## The parabolic band in the logarithmic solubility law

Ga on the Zn site of ZnO is taken as a fully ionized single donor without compensation, so $n=[D^+]$. With $\eta=(E_F-E_c)/k_BT$, equilibrium with a Ga reservoir gives the dilute law $[D^+]=C_a e^{-\eta}$, where $C_a$ is proportional to the Ga activity. For a parabolic, isotropic band of mass $m$ and $\eta\gg1$, the leading degenerate term gives

$$n_0=A\,\eta_0^{3/2},\qquad A=\frac{4N_c}{3\sqrt\pi},\qquad \eta_0=\ln\frac{C_a}{n_0},$$

with $N_c=2(mk_BT/2\pi\hbar^2)^{3/2}$. Eliminating $n_0$ yields $\eta_0=\tfrac32 W\!\left[\tfrac23(C_a/A)^{2/3}\right]$, where $W$ is the principal Lambert function.

### Where the assumption enters

The filled states occupy a sphere of radius $k_F$, so $n=k_F^3/3\pi^2$. The power $3/2$ follows when $\hbar^2k_F^2/2m$ is set equal to the Fermi energy $E=\eta k_BT$, measured from the band edge. This step assumes a parabolic band.

To drop it, let the conduction band couple to one valence band across the gap $E_g$. Write $\mu=m/m_e$ and $X=\hbar^2k^2/2m$. Both bands carry the free-electron term $\mu X$, and the coupling is linear in $k$. Its strength is fixed by requiring mass $m$ at the band edge:

$$(E-\mu X)(E-\mu X+E_g)=E_g(1-\mu)X.$$

The conduction branch expands as $E=X-(1-\mu)^2X^2/E_g+\dots$, and inversion gives

$$X=E(1+\alpha E)+O(E^3),\qquad \alpha=\frac{(1-\mu)^2}{E_g}.$$

### The first correction

With $\gamma=\alpha k_BT$, the carrier density becomes

$$n=A\,[\eta(1+\gamma\eta)]^{3/2}.$$

Hold $C_a$, $T$ and the band edges fixed, and set $\delta=\ln(n/n_0)$. The dilute law then requires $\eta=\eta_0-\delta$, hence

$$\delta=\tfrac32\ln\!\left(1-\frac{\delta}{\eta_0}\right)+\tfrac32\ln[1+\gamma(\eta_0-\delta)].$$

To first order in $\gamma$,

$$\delta\left(1+\frac{3}{2\eta_0}\right)=\tfrac32\gamma\eta_0
\quad\Longrightarrow\quad
\boxed{\frac{n-n_0}{n_0}\simeq\frac{3\gamma\eta_0^2}{2\eta_0+3}}$$

At fixed $\eta$ the increase would be $\tfrac32\gamma\eta_0$. By the dilute law a larger donor density requires a lower $\eta$, and this lowering removes the fraction $3/(2\eta_0+3)$ of the increase.

### Size for Ga in ZnO

Take $T=$ 800 K and an assumed $C_a=$ 4 × 10²² cm$^{-3}$. The compiled values are $m=$ 0.24 $m_e$ (Karazhanov, 2005) and $E_g=$ 3.44 eV (Miglio, 2020). The model assumes that both hold at this temperature.

| Quantity | Value |
|---|---|
| $\eta_0$ | 5.71 |
| $n_0$ | 1.32 × 10²⁰ cm$^{-3}$ |
| $\gamma$ | 0.0116 |
| Increase at fixed $\eta$ | 9.92 % |
| First-order increase at fixed $C_a$ | 7.86 % |

The unexpanded two-band relation tests the truncation. Its solution for $X$ is

$$X=\frac{E_g+2\mu E-\sqrt{E_g^2+4\mu(1-\mu)E_gE}}{2\mu^2}.$$

Solving $A(X/k_BT)^{3/2}=C_ae^{-\eta}$ with $E=\eta k_BT$ gives an increase of 7.49 %. These percentages belong to the model with the assumed $C_a$ and the leading degenerate term in both densities.

The first-order correction grows with $\eta_0$, since the derivative of $\eta_0^2/(2\eta_0+3)$ is positive. Raising the Ga activity raises $\eta_0$, so at this order the solubility rises faster with Ga activity than the parabolic law predicts.

The increase over the parabolic law grows with $C_a$ in the unexpanded two-band relation too, but the first-order result lies increasingly above it. The increase at fixed $\eta=\eta_0$ is larger than both. The curves are plotted against $C_a$ with $T=$ 800 K, $m=$ 0.24 $m_e$ and $E_g=$ 3.44 eV held fixed.

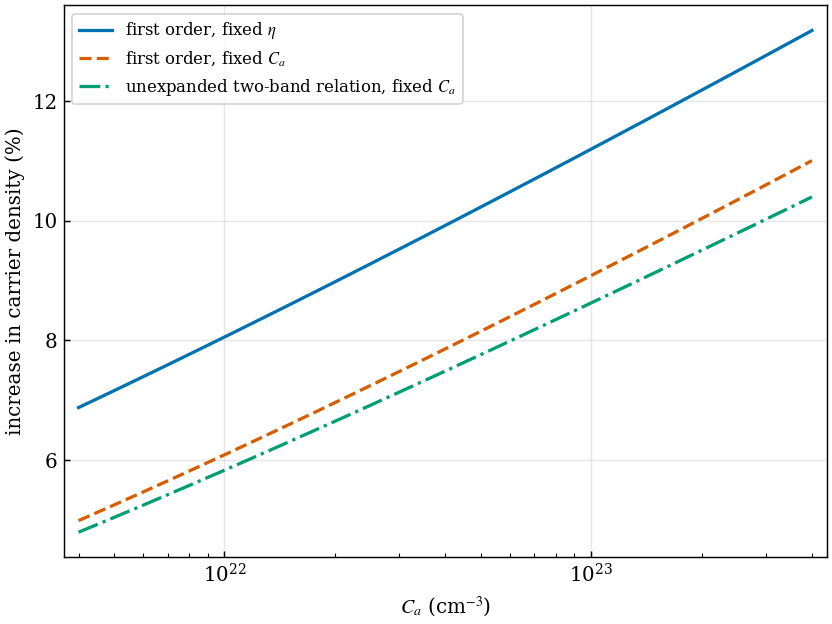

